APPENDIX: THE DOMAIN-WALL LIMIT OF EXCHANGE BIAS

A ferromagnetic film coupled to a thick antiferromagnet can reverse by winding a planar wall into the antiferromagnet. Let J be the interface coupling per area, A_AF and K_AF the exchange stiffness and uniaxial anisotropy of the antiferromagnet, and M and t_F the magnetisation and thickness of the ferromagnet. With

S = 2√(A_AF K_AF),

the bias field of an isotropic ferromagnet has the magnitude

|H_B| = J S / [μ0 M t_F √(J² + S²)].

For every finite J this is smaller than S/(μ0 M t_F), the limit for J → ∞. Two derivations follow, one from energy bounds and one from torque balance.

1. Model and conventions

The interface is the plane z = 0, and the antiferromagnet fills z > 0. Its Néel vector lies in the film plane at an angle θ(z) to the easy axis. Deep in the antiferromagnet θ → 0, and this boundary condition is kept during the field sweep. The value at the interface is α = θ(0).

The ferromagnet is uniformly magnetised in the film plane, at an angle φ to the same axis. It has no anisotropy within that plane. The field H acts on the ferromagnet along the axis, with H > 0 pointing towards φ = 0. The sense of the Néel vector is chosen so that J > 0 favours φ = α. The energy per area is

E = ∫₀^∞ [A_AF (dθ/dz)² + K_AF sin²θ] dz − J cos(φ − α) − b cos φ,   (1)

with b = μ0 M t_F H.

The energy is unchanged when all angles change sign, so it suffices to take 0 ≤ φ ≤ π. The bias field H_B is defined as the field at which the equilibrium magnetisation component along the axis, M cos φ, is zero. Two abbreviations are used:

δ = √(A_AF/K_AF),   R(φ) = √(S² + J² + 2SJ cos φ).

2. First derivation: energy bounds

Step 1: the wall energy. Completing the square in the integrand of (1) gives

A_AF (dθ/dz)² + K_AF sin²θ = [√A_AF dθ/dz + √K_AF sin θ]² − S sin θ dθ/dz.

The last term is S d(cos θ)/dz. Since cos θ → 1 at large depth, it integrates to S(1 − cos α). The square is nonnegative, so every profile with the interface angle α obeys

wall energy ≥ S(1 − cos α).   (2)

Equality requires dθ/dz = −(sin θ)/δ. For 0 < α < π this equation has a solution that falls monotonically from α towards zero, because its right-hand side is negative between 0 and π. For α = 0 the solution is θ = 0. The bound is therefore attained for 0 ≤ α < π.

Step 2: the interface angle. With the wall energy at its bound, the part of E that depends on α is

−S cos α − J cos(φ − α).

Let e, n and m be unit vectors at the angles 0, α and φ. Then

S cos α + J cos(φ − α) = n·(S e + J m) ≤ |S e + J m| = R(φ).

Equality holds when n points along S e + J m. For φ < π this direction lies between e and m, so 0 ≤ α ≤ φ < π, and the wall of Step 1 exists. The minimum of E at fixed φ is therefore

F = S − R(φ) − b cos φ.   (3)

At φ = π both inequalities still hold, so no state there has an energy below F.

Step 3: the ferromagnet. Let c = cos φ. Then R = √(S² + J² + 2SJc) and dR/dc = SJ/R, which gives

dF/dc = −SJ/R − b,   d²F/dc² = S²J²/R³ > 0.   (4)

F is thus strictly convex in c on the interval from −1 to 1. For each field it has one minimum. If that minimum lies inside the interval, it satisfies

b = −SJ/R.   (5)

The component M cos φ vanishes at c = 0, where R = √(S² + J²). Hence

μ0 M t_F H_B = −J S/√(J² + S²).   (6)

The negative sign means that the field must oppose the bias direction. Taking the magnitude gives the stated result.

Because the minimum in c is unique at each field, a sweep that follows the lowest energy crosses M cos φ = 0 at the same H_B in both directions. The shift is a bias without coercivity.

3. Second derivation: torque balance

This derivation uses no wall energy and no minimisation. Torques are per area of film, and a positive torque increases the angle of the part on which it acts.

Step 1: torque carried by the wall. Across a plane at depth z, the deeper material exerts the exchange torque 2A_AF dθ/dz on the shallower material. The anisotropy exerts a torque −K_AF sin 2θ per volume. A thin slab is in equilibrium when the difference of the exchange torques on its two faces cancels the anisotropy torque:

2A_AF d²θ/dz² = K_AF sin 2θ.   (7)

Multiplying by dθ/dz and integrating gives

A_AF (dθ/dz)² − K_AF sin²θ = constant.

Deep in the antiferromagnet θ and dθ/dz both tend to zero, so the constant is zero and dθ/dz = ±(sin θ)/δ. For 0 < α < π the positive sign would carry θ towards π. The boundary condition θ → 0 selects the negative sign. Separating variables then gives the profile

tan(θ/2) = tan(α/2) exp(−z/δ).   (8)

At z = 0 the wall exerts on the interface plane the torque

2A_AF (dθ/dz) = −2A_AF (sin α)/δ = −S sin α.   (9)

Step 2: balance of the interface plane. The ferromagnet exerts the torque J sin(φ − α) on this plane. Balance with (9) requires

J sin(φ − α) = S sin α.   (10)

Step 3: balance of the ferromagnet. The interface exerts the opposite torque, −J sin(φ − α), on the ferromagnet, and the field exerts −b sin φ. Their sum vanishes when

b sin φ = −J sin(φ − α).   (11)

Step 4: the zero crossing. At φ = π/2, equation (10) becomes J cos α = S sin α. Therefore

tan α = J/S,   cos α = S/√(J² + S²).

Equation (11) becomes b = −J cos α, so

μ0 M t_F H_B = −J S/√(J² + S²),

in agreement with (6).

Step 5: stability. For any φ between 0 and π, expanding the sine in (10) gives

cot α = (S + J cos φ)/(J sin φ),   sin α = J sin φ/R(φ).

With the wall and the interface plane relaxed, the torque on the ferromagnet is −S sin α − b sin φ. At the field H_B it equals

SJ sin φ [1/√(S² + J²) − 1/R(φ)].   (12)

R falls as φ grows from 0 to π and equals √(S² + J²) at φ = π/2. The torque (12) is therefore positive below π/2 and negative above it. It returns the ferromagnet to φ = π/2 from either side, so the zero crossing is a stable equilibrium.

4. Consequences

The result can be written as

μ0 M t_F |H_B| = S/√(1 + S²/J²).

It increases with J and stays below S. For J → 0 its ratio to J tends to 1, so the interface sets the bias. For J → ∞ it tends to S, so the wall sets the bias. In this second limit tan α = J/S diverges and α → π/2: the Néel vector at the interface follows the magnetisation, and further coupling cannot increase the restoring torque beyond S sin α = S.

5. A numerical model at 80 K

The compiled Néel temperature of CoO is 289.7 K (Pokhilko 2023), so a temperature of 80 K lies in the antiferromagnetic phase. The following numbers describe a model bilayer of the CoO/Co kind. Its magnetic parameters at this temperature are assumed:

A_AF = 8 × 10⁻¹² J/m
K_AF = 2 × 10⁶ J/m³
M = 1.4 × 10⁶ A/m
J = 4 × 10⁻³ J/m²

The ferromagnet is 10 nm thick. These inputs give δ = 2 nm and S = 0.00800 J/m². The bias field is μ0|H_B| = 0.256 T, and its limit for J → ∞ is 0.571 T.

The next table keeps S, M and t_F and varies J. The angle α is the interface angle at the zero crossing.

J/S  |  α (degrees)  |  μ0|H_B| (T)
1/2  |  26.6  |  0.256
1  |  45.0  |  0.404
2  |  63.4  |  0.511
4  |  76.0  |  0.554

From the first row to the last, J grows by a factor of 8 and the bias field by a factor of 2.17.

The bias field μ0|H_B| is plotted against J/S for S = 0.00800 J/m², M = 1.4 × 10⁶ A/m and t_F = 10 nm, together with the smaller of its two limits, J/(M t_F) for weak coupling and S/(M t_F) for strong coupling. The full result stays below both limits and passes smoothly from one to the other, with the largest gap at J = S, where the limits meet.

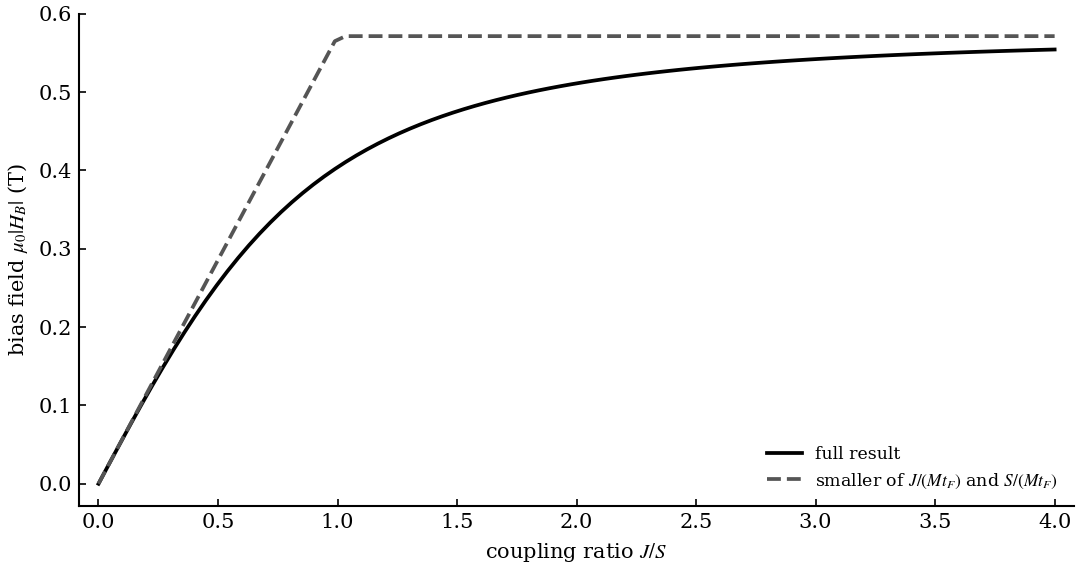

The continuum form of the exchange energy can be checked within the same model. By Step 1 of either derivation, |dθ/dz| is at most 1/δ. Nearest cations in rock salt are a/√2 apart, with a = 4.254 Å for CoO (compiled value, Liu 2019). The Néel vector thus turns between them by at most Δ = a/(√2 δ), which is 8.62 degrees. For a bond energy proportional to 2(1 − cos Δ), the continuum replaces this factor by Δ². At the largest turn, the bond factor is smaller than Δ² by 0.19 percent.

6. What each route assumes

Both routes share the model of Section 1:

– The antiferromagnet is a half-space with uniform A_AF and K_AF, and θ varies slowly enough for a continuum description.
– The wall is planar, so θ depends on z alone.
– The deep Néel vector keeps its orientation during the sweep.
– The field exerts no torque on the antiferromagnet.
– The ferromagnet is uniform and isotropic in the film plane.
– The interface coupling is −J cos(φ − α), with one value of J over the whole area.
– Thermal fluctuations enter through the parameter values and not through jumps between states.

The energy route further assumes that the system takes the state of lowest energy at each field. It compares all profiles that satisfy the boundary condition, and it needs each profile to be continuous and piecewise differentiable. It uses the infinite depth to make the square in Step 1 vanish. In return it shows that the state at H_B is the global minimum, apart from the mirror state with all angles reversed.

The torque route assumes mechanical equilibrium of each slab, of the interface plane and of the ferromagnet. It needs a twice differentiable profile. It uses the infinite depth to set the integration constant to zero. Its stability argument assumes that the wall relaxes while φ changes slowly. It does not need the system to find the lowest of several minima.

The role of isotropy can be made explicit. Suppose that the ferromagnet had a uniaxial anisotropy energy K_F t_F sin²φ, with K_F > 0. Its torque, −K_F t_F sin 2φ, vanishes at φ = π/2, so H_B would still make that state stationary. In the energy route the extra term is K_F t_F(1 − c²), which changes the curvature at c = 0 to

d²F/dc² = S²J²/(S² + J²)^(3/2) − 2K_F t_F.   (13)

The state φ = π/2 is a local minimum if this is positive. In the numerical model the condition is K_F < 7.16 × 10⁴ J/m³. For a larger K_F the state is a local maximum in φ, and H_B is no longer the field of a stable zero crossing. Setting K_F = 0 removes this condition and gives the domain-wall result for every positive J and S.